# Free mask phase and the rank of the lifted mask problem

## Statement

A periodic mask is described by the vector $a$ of its $N$ transmitted order amplitudes. The mask problem is to minimise $a^\dagger Ca$ subject to $c$ constraints, each of which fixes or bounds a quantity $a^\dagger A_ja$, with $C$ and $A_j$ Hermitian. These forms are linear in $X=aa^\dagger$. The *lifted problem* keeps $X$ positive semidefinite and drops the condition on its rank:

$$\min_{X\succeq0}\ \operatorname{tr}(CX)\quad\text{subject to}\quad \operatorname{tr}(A_jX)=q_j\ \ (\text{or}\le q_j,\ \text{or}\ge q_j),\qquad j=1,\dots,c. \tag{1}$$

**Bound and rank.** The minimum of (1) is a global lower bound for the mask problem. If it is attained, some minimiser has a rank $r$ with

$$r^2\le c. \tag{2}$$

For $c\le3$ the bound is then *tight*: a single amplitude vector reaches it.

**The assumption.** Inequality (2) assumes that every amplitude is a free complex number. If the mask transmission is real, with phases $0$ and $\pi$ and any modulus, the lifted matrix can be taken real symmetric and (2) is replaced by

$$\tfrac12r(r+1)\le c. \tag{3}$$

This guarantees tightness for $c\le2$ and admits rank two at $c=3$.

**The correction.** In the imaging model defined below, let the intensity equal $I_0$ at three contact sites, and let the mean intensity $P$ over the cell be minimised. Let $G$ be the matrix of overlaps of the sites, defined in (6) and taken to be invertible, and let $M=G^{-1}$. Call the minimum over complex masks $P_{\mathrm C}$ and that over real masks $P_{\mathrm R}$. If $M_{12}M_{13}M_{23}\le0$, the two are equal. Otherwise

$$\Delta P=P_{\mathrm R}-P_{\mathrm C}=I_0\left[\max\left(0,\ b_1+b_2+b_3-2b_{\max}\right)\right]^2,\qquad b_j=\sqrt{\frac{M_{jk}M_{jl}}{M_{kl}}}, \tag{4}$$

where $j,k,l$ are all different and $b_{\max}$ is the largest $b_j$. The correction is positive when the three lengths $b_j$ form a proper triangle, and it is of first order in the overlaps between sites.

**Size.** For the model KrF contact array treated below, with nine orders and three constraints, the best real mask lies 8.9 % above the bound.

## Imaging model

The model is scalar, with a thin mask, coherent illumination at normal incidence and an aberration-free pupil in focus. Lengths refer to the wafer. The mask has a square cell of side $p$, the wavelength is $\lambda$, and the numerical aperture satisfies

$$\sqrt2\,\lambda/p<\mathrm{NA}<2\lambda/p. \tag{5}$$

The pupil then passes the nine orders $\exp[2\pi i(mx+ny)/p]$ with $m,n\in\{-1,0,1\}$ and blocks the rest.

A unitary change of basis replaces these orders by the nine real products of one function from $\{1,\ \sqrt2\cos(2\pi x/p),\ \sqrt2\sin(2\pi x/p)\}$ and one from the same set in $y$. Collect the products in a vector $f(x,y)$, and let $a$ denote the amplitudes in this basis. The field is $E=f^Ta$, and the intensity is

$$I=|E|^2=\operatorname{tr}(ff^TX).$$

The basis is orthonormal under the cell average, so $P=a^\dagger a=\operatorname{tr}X$ and $C$ is the unit matrix $\mathbf 1$.

A real transmission has real coefficients in a real basis, so it gives a real $a$. Conversely, any $a$ is produced by a transmission proportional to $f^Ta$, which is real when $a$ is real. The illumination strength is taken to be free and is included in $a$, so the condition that the transmission have modulus at most one adds no constraint.

For the sites $(x_j,y_j)$ put $u_j=f(x_j,y_j)$, and let $U$ be the $9\times3$ matrix with columns $u_j$. The constraint matrices are $A_j=u_ju_j^T$, with $q_j=I_0$. The addition theorem for the cosine gives the overlaps $G=U^TU$:

$$G_{jk}=D(x_j-x_k)\,D(y_j-y_k),\qquad D(x)=1+2\cos\frac{2\pi x}{p}. \tag{6}$$

Since $G$ is invertible, any three site fields can be produced, and the constraints can be met. The feasible matrices with trace below a given value form a bounded set whose closure is feasible, so the minimum of (1) is attained.

## Proof of the rank bound, and where the assumption enters

Each feasible $a$ gives a feasible $X=aa^\dagger$ of the same cost. The minimum of (1) therefore cannot exceed the cost of any feasible mask, which proves the lower bound.

Take a minimiser of the smallest rank $r$ and write it as $X=VV^\dagger$, where $V$ has $r$ independent columns. For a Hermitian $r\times r$ matrix $H$, consider

$$X(\tau)=V(\mathbf 1+\tau H)V^\dagger .$$

Every constraint keeps its value along this line if

$$\operatorname{tr}(V^\dagger A_jV\,H)=0,\qquad j=1,\dots,c. \tag{7}$$

These are $c$ real homogeneous linear equations for $H$. **The assumption enters in the count of unknowns.** A complex Hermitian $H$ has $r^2$ real parameters, so (7) has a nonzero solution whenever $r^2>c$.

Suppose that such a solution exists. Then $X(\tau)$ is feasible for small $\tau$ of either sign. The cost is linear in $\tau$ and minimal at $\tau=0$, so it is constant. Let $\eta$ be an eigenvalue of $H$ of largest modulus, and set $\tau=-1/\eta$. The matrix $\mathbf 1+\tau H$ is then positive semidefinite and singular, and $X(\tau)$ is a minimiser of rank below $r$. This contradicts the choice of $X$ and proves (2). For $c\le3$ it follows that $r\le1$, so $X=aa^\dagger$ for some $a$.

For real masks, $X$, $V$ and $H$ are real. A real symmetric $H$ has $r(r+1)/2$ parameters, and the same argument gives (3). At $r=2$ and $c=3$ the complex problem has four unknowns for three equations. The real problem has three unknowns for three equations, and the rank reduction can stop at two.

## Derivation of the correction

Write the three site fields as $U^Ta=\sqrt{I_0}\,e$, where each component of $e$ has modulus one. The general solution is

$$a=\sqrt{I_0}\,UMe+a_\perp,\qquad U^Ta_\perp=0 .$$

The two parts are orthogonal, so $P=I_0\,e^\dagger Me+a_\perp^\dagger a_\perp$, and a minimum has $a_\perp=0$. With $e_j=e^{i\varphi_j}$,

$$\frac{P}{I_0}=\operatorname{tr}M+2\sum_{j<k}M_{jk}\cos(\varphi_j-\varphi_k). \tag{8}$$

A complex mask can take any three phases. A real mask is restricted to $e_j=\pm1$, and each such choice gives a real $a$ because $U$ and $M$ are real.

**Case $M_{12}M_{13}M_{23}\le0$.** Each term of the sum in (8) is at least $-|M_{jk}|$. If the product is negative, the choice $e_1=1$, $e_2=-\operatorname{sgn}M_{12}$, $e_3=-\operatorname{sgn}M_{13}$ reaches this value in all three terms. If one entry vanishes, the signs can be chosen to minimise the other two terms separately. In both situations a real mask is optimal and $\Delta P=0$.

**Case $M_{12}M_{13}M_{23}>0$.** Put $s_1=1$, $s_2=\operatorname{sgn}M_{12}$ and $s_3=\operatorname{sgn}M_{13}$. With the $b_j$ of (4), the off-diagonal entries factorise as $M_{jk}=s_js_kb_jb_k$. Completing the square in (8) gives

$$\frac{P}{I_0}=\operatorname{tr}M-\sum_jb_j^2+\Big|\sum_js_jb_je_j\Big|^2. \tag{9}$$

The last term is the squared length of a sum of three plane vectors with lengths $b_j$. Put $B=b_1+b_2+b_3$. With free phases the vectors close into a triangle if $2b_{\max}\le B$. If $2b_{\max}>B$, the shortest sum has length $2b_{\max}-B$, with the two shorter vectors opposed to the longest. Hence

$$\frac{P_{\mathrm C}}{I_0}=\operatorname{tr}M-\sum_jb_j^2+\left[\max(0,\ 2b_{\max}-B)\right]^2. \tag{10}$$

With real fields the vectors are collinear. Of the four sign patterns that differ by more than an overall sign, the one that opposes the two shorter vectors to the longest gives the smallest modulus. Thus

$$\frac{P_{\mathrm R}}{I_0}=\operatorname{tr}M-\sum_jb_j^2+(B-2b_{\max})^2. \tag{11}$$

Subtracting (10) from (11) proves (4).

### First order in the overlaps

Since $G_{jj}=9$, define the normalised overlaps $\rho_{jk}=G_{jk}/9$ for $j\ne k$. Let all three be of order $\varepsilon$, with fixed nonzero ratios. Expansion of the inverse gives

$$M_{jj}=\tfrac19+O(\varepsilon^2),\qquad M_{jk}=-\tfrac19\rho_{jk}+O(\varepsilon^2).$$

For small $\varepsilon$, a correction therefore requires $\rho_{12}\rho_{13}\rho_{23}<0$. Under this condition (4) becomes

$$\Delta P=\frac{I_0}{9}\left[\max\left(0,\ \beta_1+\beta_2+\beta_3-2\beta_{\max}\right)\right]^2+O(\varepsilon^2),\qquad \beta_j=\left|\frac{\rho_{jk}\rho_{jl}}{\rho_{kl}}\right|^{1/2}. \tag{12}$$

Each $\beta_j$ is of order $\sqrt\varepsilon$, so the leading term, written $\Delta P^{(1)}$, is linear in $\varepsilon$. When all three overlaps are negative, each pair term in (8) is smallest for opposite phases. Three signs cannot be pairwise opposite, whereas free phases can share the conflict among the pairs.

### The rank-two minimiser

The matrices $C$ and $A_j$ of this model are real symmetric. If $X$ is feasible in (1), then $\operatorname{Re}X$ is positive semidefinite and has the same cost and constraint values, because $\operatorname{Im}X$ is antisymmetric. The real and complex lifted problems thus have the same minimum, and by (2) it equals $P_{\mathrm C}$. Restricting the mask to real values leaves the bound in place and raises the best mask by $\Delta P$ above it.

Write the complex optimum as $a=v_1+iv_2$, with $v_1$ and $v_2$ real, and let $V$ have these two columns. Then

$$\operatorname{Re}(aa^\dagger)=v_1v_1^T+v_2v_2^T=VV^T \tag{13}$$

minimises the real lifted problem. When $\Delta P>0$, no real matrix of rank one does so, and (3) holds with equality. The direction that the real problem lacks is

$$H=\begin{pmatrix}0&-i\\ i&0\end{pmatrix}.$$

It satisfies (7) for any real symmetric $A_j$, and $V(\mathbf 1+H)V^T=aa^\dagger$ has rank one.

The intensity belonging to (13) is $(f^Tv_1)^2+(f^Tv_2)^2$. If the doses of successive exposures add, two exposures with the real masks $v_1$ and $v_2$ therefore reach the bound.

## Size in a KrF contact array

Take a wavelength of 248 nm, an assumed numerical aperture of 0.7 and an assumed cell side of 600 nm. The limits in (5) are 0.585 and 0.827, so nine orders pass. Each cell holds three contacts, at $(-d/2,0)$, $(d/2,0)$ and $(0,p/2)$, with an assumed spacing $d$ of 240 nm. The numbers below are those of this model.

By (6), $\rho_{12}=-g$ and $\rho_{13}=\rho_{23}=-h$, where

$$g=-\frac{1+2\cos(2\pi d/p)}{3},\qquad h=\frac{1+2\cos(\pi d/p)}{9}.$$

The values are $g$ = 0.2060 and $h$ = 0.1798. The inverse of $G$ is

$$M=\frac{1}{9(1+g)(1-g-2h^2)}\begin{pmatrix}1-h^2&g+h^2&h(1+g)\\ g+h^2&1-h^2&h(1+g)\\ h(1+g)&h(1+g)&1-g^2\end{pmatrix}.$$

All three off-diagonal entries are positive, so $s_j=1$, $b_1^2=b_2^2=M_{12}$ and $b_3^2=M_{13}^2/M_{12}$. The difference $M_{12}-M_{13}$ has the sign of $(g-h)(1-h)$, which is positive here. Hence $b_3<b_1=b_2$, the triangle closes, and $B-2b_{\max}=b_3$. Equations (10), (4) and (12) give

$$P_{\mathrm C}=\frac{I_0}{9}\left[\frac{2}{1+g}+\frac{g}{g+h^2}\right],\qquad \Delta P=\frac{I_0\,h^2(1+g)}{9(g+h^2)(1-g-2h^2)},\qquad \Delta P^{(1)}=\frac{I_0h^2}{9g}.$$

| Quantity | Value in units of $I_0$ |
|---|---|
| Bound and complex optimum, $P_{\mathrm C}$ | 0.2803 |
| Real optimum, $P_{\mathrm R}$ | 0.3052 |
| Correction, $\Delta P$ | 0.0249 |
| First-order term, $\Delta P^{(1)}$ | 0.0174 |

The first-order term supplies 70 % of the correction.

The complex optimum has $e=(e^{i\varphi},e^{-i\varphi},1)$. Closing the triangle requires $\cos\varphi=-b_3/(2b_1)$, so $\varphi$ = 117.1°. The real optimum has $e=(1,-1,\pm1)$. The two real masks of (13) have site fields $\sqrt{I_0}\,(\cos\varphi,\cos\varphi,1)$ and $\sqrt{I_0}\,(\sin\varphi,-\sin\varphi,0)$. Their mean intensities are 0.1342 $I_0$ and 0.1461 $I_0$, which add to $P_{\mathrm C}$.

Equations (4) and (10) give the dependence on the layout, shown here for four further assumed spacings in the same cell:

| $d$ (nm) | $b_3/b_1$ | $P_{\mathrm C}/I_0$ | $\Delta P/P_{\mathrm C}$ (%) |
|---|---|---|---|
| 210 | 2.17 | 0.2731 | 0 |
| 225 | 1.26 | 0.2822 | 4.2 |
| 240 | 0.91 | 0.2803 | 8.9 |
| 270 | 0.59 | 0.2746 | 5.3 |
| 300 | 0.43 | 0.2738 | 3.0 |

In the first row $b_3>2b_1$, so the triangle cannot close and a real mask reaches the bound. The correction sets in at $b_3=2b_1$, that is at $h(1+g)=2(g+h^2)$, which gives $d$ = 211.7 nm.

At the spacing of 240 nm, every single real mask that meets the three constraints has a mean intensity at least 8.9 % above the lifted bound. This includes any real mask restricted to a few transmission levels. Since both optima are proportional to $I_0$, at equal mean intensity the best real mask delivers 8.2 % less intensity to each contact than the best complex mask.

The best real mask, $P_{\mathrm R}$ from (11), is compared below with the lifted bound, $P_{\mathrm C}$ from (10), as the spacing $d$ varies in the cell of side 600 nm. The two coincide up to $d$ = 211.7 nm and separate once the triangle can close. The gap is largest at $b_3=b_1$, near 235 nm, where $P_{\mathrm R}$ has a cusp because the real optimum switches from $e=(1,1,-1)$ to $e=(1,-1,\pm1)$, while the bound stays smooth.

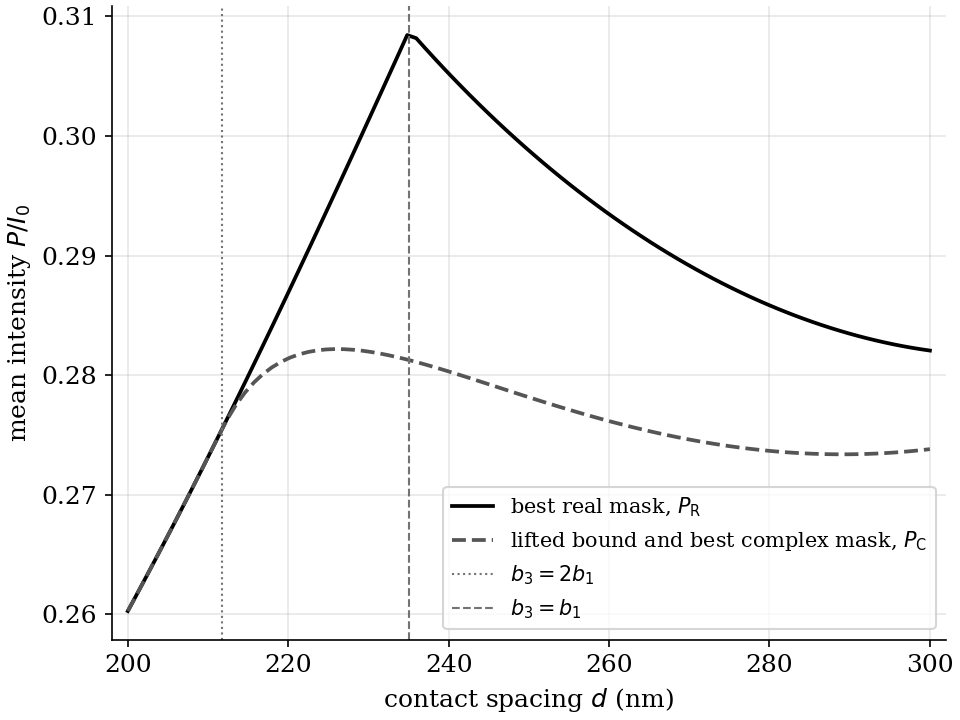

